## Appendix: Poles and critical damping of an open RLC line in a two-mode model

### 1. Premises and line equations

A uniform wire of length $\ell$ has total series resistance $R$, total inductance $L$ and total capacitance $C$ to its return path. These three quantities are positive and independent of frequency, and there is no leakage through the dielectric. The near end is driven by a voltage source without internal impedance. The far end is open, so that no current leaves it.

Let $\xi=x/\ell$ run from 0 at the source to 1 at the open end, and let $I$ be positive towards the open end. Kirchhoff's laws for a short piece of wire give

$$\frac{\partial V}{\partial \xi}=-RI-L\frac{\partial I}{\partial t},\qquad \frac{\partial I}{\partial \xi}=-C\frac{\partial V}{\partial t}.$$

The natural motions are those with the source set to zero volts. Their boundary conditions are $V(0,t)=0$ and $I(1,t)=0$. With the time dependence $e^{st}$, a pole with negative real part describes decay, and a pair of poles with nonzero imaginary parts describes a decaying oscillation.

Two combinations set the scales:

$$Z_0=\sqrt{L/C},\qquad T=\sqrt{LC}.$$

Here $Z_0$ is the characteristic impedance of the line with its resistance removed, and $T$ is the transit time of a wave along that lossless line.

### 2. The model: two modes, four amplitudes

One mode contains one damping threshold. Two modes are the smallest set that also shows how the threshold depends on the mode number. Let

$$k_0=\frac{\pi}{2},\qquad k_1=\frac{3\pi}{2},$$

and take

$$V=\sum_{n=0}^{1}a_n(t)\sin k_n\xi,\qquad I=\frac{1}{Z_0}\sum_{n=0}^{1}\beta_n(t)\cos k_n\xi .$$

Since $\sin 0=0$ and $\cos k_n=0$, both boundary conditions hold term by term. Insertion into the line equations produces cosines with the same $k_n$ in the first equation and sines with the same $k_n$ in the second. No other function of $\xi$ appears, so the four amplitudes form a closed system and the restriction to two modes introduces no error in their motion.

With the scaled time $\tau=t/T$ and the damping ratio $\rho=R/Z_0$, comparison of coefficients gives

$$\frac{da_n}{d\tau}=k_n\beta_n,\qquad \frac{d\beta_n}{d\tau}=-k_na_n-\rho\,\beta_n .$$

In the order $(a_0,\beta_0,a_1,\beta_1)$ the matrix of the system is

$$M=\begin{pmatrix}0&k_0&0&0\\-k_0&-\rho&0&0\\0&0&0&k_1\\0&0&-k_1&-\rho\end{pmatrix}.$$

### 3. Solution in closed form

The matrix consists of two blocks, so its characteristic polynomial factorises:

$$\det(\sigma-M)=\left(\sigma^2+\rho\sigma+k_0^2\right)\left(\sigma^2+\rho\sigma+k_1^2\right),\qquad \sigma=sT .$$

Restoring the units with $\sigma^2=LCs^2$ and $\rho\sigma=RCs$ turns each factor into

$$LCs^2+RCs+\frac{(2n+1)^2\pi^2}{4}=0,\qquad n=0,1.$$

Its roots are

$$s_{n,\pm}=\frac{-R\pm\sqrt{R^2-R_n^2}}{2L},\qquad R_n=(2n+1)\pi Z_0 .$$

Mode $n$ oscillates if $R<R_n$. It has two different real decay rates if $R>R_n$. At $R=R_n$ the two roots coincide and the mode is critically damped. For the fundamental this happens at

$$R=R_0=\pi Z_0 .$$

At this resistance the first block of $M$ has one eigenvector for its double eigenvalue. A fundamental that starts with amplitude $A$ and zero current then follows

$$a_0(t)=A\,(1+\Gamma t)\,e^{-\Gamma t},\qquad \Gamma=\frac{R_0}{2L}=\frac{\pi}{2T}.$$

For $A>0$ this expression stays positive at all $t\ge 0$, so the amplitude returns to zero without changing sign.

### 4. Numbers for an intermediate wire

The wire has a length of 0.5 mm and the given totals $R$ = 500 Ω, $L$ = 0.3 nH and $C$ = 0.1 pF. Hence $Z_0$ = 54.8 Ω, $T$ = 5.48 ps and $\rho$ = 9.13. The two modes have the following thresholds and poles.

| Mode | Threshold $R_n$ (Ω) | Poles (1/ps) | Type |
|---|---|---|---|
| $n=0$ | 172 | −0.0509 and −1.62 | overdamped |
| $n=1$ | 516 | −0.833 ± 0.214 i | oscillating |

The resistance lies between the two thresholds. The fundamental therefore decays without oscillation, while the next mode has a complex pair of poles. The upper threshold exceeds the resistance of the wire by 3.24 percent.

A complex pair does not by itself mean visible ringing. The period of the $n=1$ mode is 29.4 ps, and its envelope has the time constant $2L/R$ = 1.20 ps. Over one period the envelope shrinks by the factor 2.35 × 10⁻¹¹.

The slow pole of the fundamental can be rewritten by multiplying numerator and denominator by $R+\sqrt{R^2-R_0^2}$. Its time constant is

$$\frac{1}{|s_{0,+}|}=\frac{2C}{\pi^2}\left(R+\sqrt{R^2-R_0^2}\right),$$

which equals 19.6 ps for this wire. If $L$ tends to zero at fixed $R$ and $C$, then $R_0$ tends to zero and the expression tends to $4RC/\pi^2$, here 20.3 ps. Because the square root is smaller than $R$ for every positive $L$, inductance shortens the slow time constant of an overdamped fundamental.

### 5. Critical damping gives the fastest decay

Hold $L$ and $C$ fixed and vary $R$. Let $\Gamma_{\min}$ be the smallest decay rate, $-\mathrm{Re}\,s$, among the four poles.

- For $R\le R_0$ all four poles have the decay rate $R/(2L)$. Thus $\Gamma_{\min}$ grows with $R$.
- For $R>R_0$ the slow pole of the fundamental has the decay rate $\pi^2/\left[2C\left(R+\sqrt{R^2-R_0^2}\right)\right]$, which falls as $R$ grows.
- Mode 1 does not decay more slowly than this. If $R\le R_1$, its rate is $R/(2L)$, which exceeds $\left(R-\sqrt{R^2-R_0^2}\right)/(2L)$. If $R>R_1$, its smaller rate is $\left(R-\sqrt{R^2-R_1^2}\right)/(2L)$, which is larger than the slow rate of the fundamental because $R_1>R_0$.

The maximum of $\Gamma_{\min}$ therefore lies at $R=\pi Z_0$ and equals $\pi/(2T)$. With the inductance and capacitance of the wire above, the corresponding time constant is 3.49 ps, against 19.6 ps at its given resistance.

The decay rate of the fundamental rises linearly to a sharp peak at $R_0$ = 172 Ω and falls beyond it, whereas that of mode 1 keeps rising up to $R_1$ = 516 Ω. Plotted against $R$ is the smaller decay rate of each mode, with $L$ = 0.3 nH and $C$ = 0.1 pF held fixed. The two curves coincide up to $R_0$, and above it the fundamental alone sets $\Gamma_{\min}$.

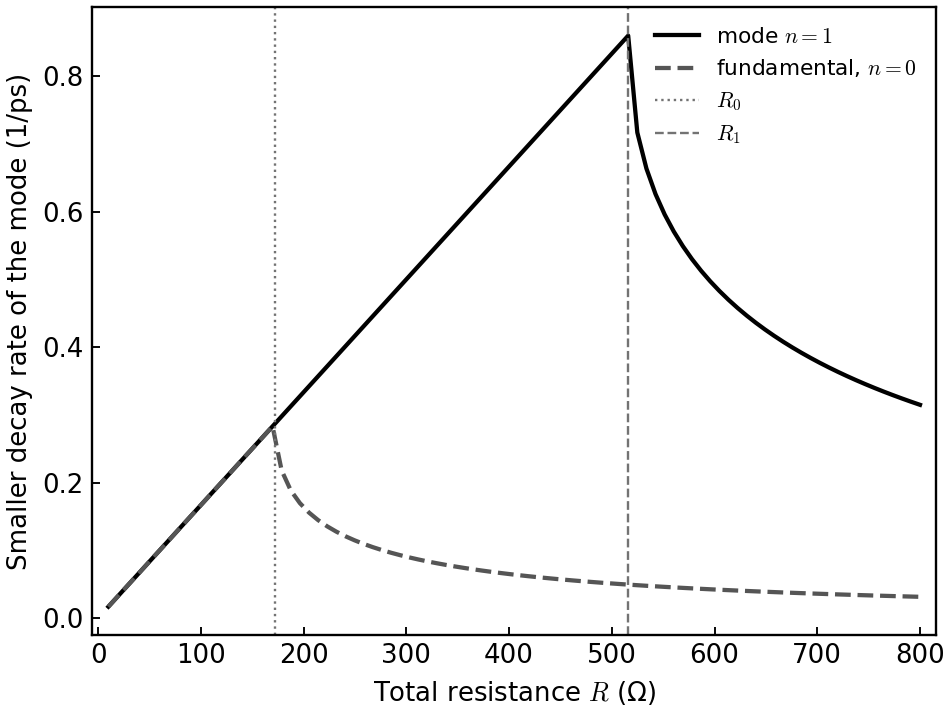

### 6. Comparison with the complete line

The complete line follows from the same equations without a choice of modes. For zero initial voltage and current along the wire, the Laplace transform of the voltage obeys

$$\frac{d^2\hat V}{d\xi^2}=\theta^2\hat V,\qquad \theta^2=sC(R+sL),$$

with $\hat V(0)=\hat V_s$ and $\hat V'(1)=0$. The solution and the transfer function to the open end are

$$\hat V(\xi)=\hat V_s\,\frac{\cosh[\theta(1-\xi)]}{\cosh\theta},\qquad H=\frac{\hat V(1)}{\hat V_s}=\frac{1}{\cosh\theta}.$$

For $\theta=u+iv$ with real $u$ and $v$, $|\cosh\theta|^2=\sinh^2u+\cos^2v$. The zeros therefore require $u=0$ and $v=\pm(2n+1)\pi/2$, with $n=0,1,2,\dots$ Squaring gives

$$sC(R+sL)=-\frac{(2n+1)^2\pi^2}{4},$$

which is the quadratic of Section 3, now for every non-negative integer $n$. The general statement is thus:

$$\boxed{\;LCs^2+RCs+\frac{(2n+1)^2\pi^2}{4}=0,\qquad \text{mode } n \text{ oscillates if } R<(2n+1)\pi\sqrt{L/C}\;}$$

The poles of the two-mode model are the members $n=0$ and $n=1$ of this set, without approximation. The argument of Section 5 for mode 1 uses only $R_1>R_0$. It holds equally for every $n\ge1$, so $R=\pi Z_0$ also maximises the smallest decay rate of the complete line.

The model can be compared under drive as well. Define $\hat a_n=2\int_0^1\hat V\sin k_n\xi\,d\xi$. Two integrations by parts, with $\hat V'(1)=0$ and $\cos k_n=0$, give

$$\int_0^1\frac{d^2\hat V}{d\xi^2}\sin k_n\xi\,d\xi=k_n\hat V_s-\frac{k_n^2}{2}\hat a_n .$$

The left side is also $\theta^2\hat a_n/2$. Hence

$$\hat a_n=\frac{2k_n}{k_n^2+\theta^2}\,\hat V_s .$$

Since $\sin k_0=1$ and $\sin k_1=-1$, the two modes contribute to the output

$$H_2=\frac{\pi}{\pi^2/4+\theta^2}-\frac{3\pi}{9\pi^2/4+\theta^2}.$$

As a function of $\theta^2$, the complete $H$ has the residue $2\theta/\sinh\theta$ at each pole. At $\theta=ik_n$ this is $2k_n/\sin k_n$, which equals $\pi$ for $n=0$ and $-3\pi$ for $n=1$. These are the residues of $H_2$. The difference $H-H_2$ is therefore regular at the poles of the model, including the double pole at critical damping.

The static level separates the two descriptions. At $s=0$ the complete line gives $H=1$, whereas $H_2=8/(3\pi)$ = 0.849. The remaining part of the static output belongs to the modes with $n\ge2$. The two-mode model thus reproduces its poles and their contributions to the output, but not the sum over all modes.

### 7. Threshold expressed as a length

Let the wire be cut to another length $\lambda$ with the same resistance, inductance and capacitance per length. Then $R$ is proportional to $\lambda$, while $Z_0$ does not change. The condition $R=R_n$ becomes

$$\lambda_n=(2n+1)\,\frac{\pi Z_0}{R/\ell},$$

where $R/\ell$ is the resistance per length of the original wire. Mode $n$ oscillates for $\lambda<\lambda_n$. The values here are $\lambda_0$ = 0.172 mm and $\lambda_1$ = 0.516 mm. The original length lies between them, in agreement with the table: the fundamental is overdamped and the $n=1$ mode oscillates. Cutting the wire to $\lambda_0$ makes its fundamental critically damped.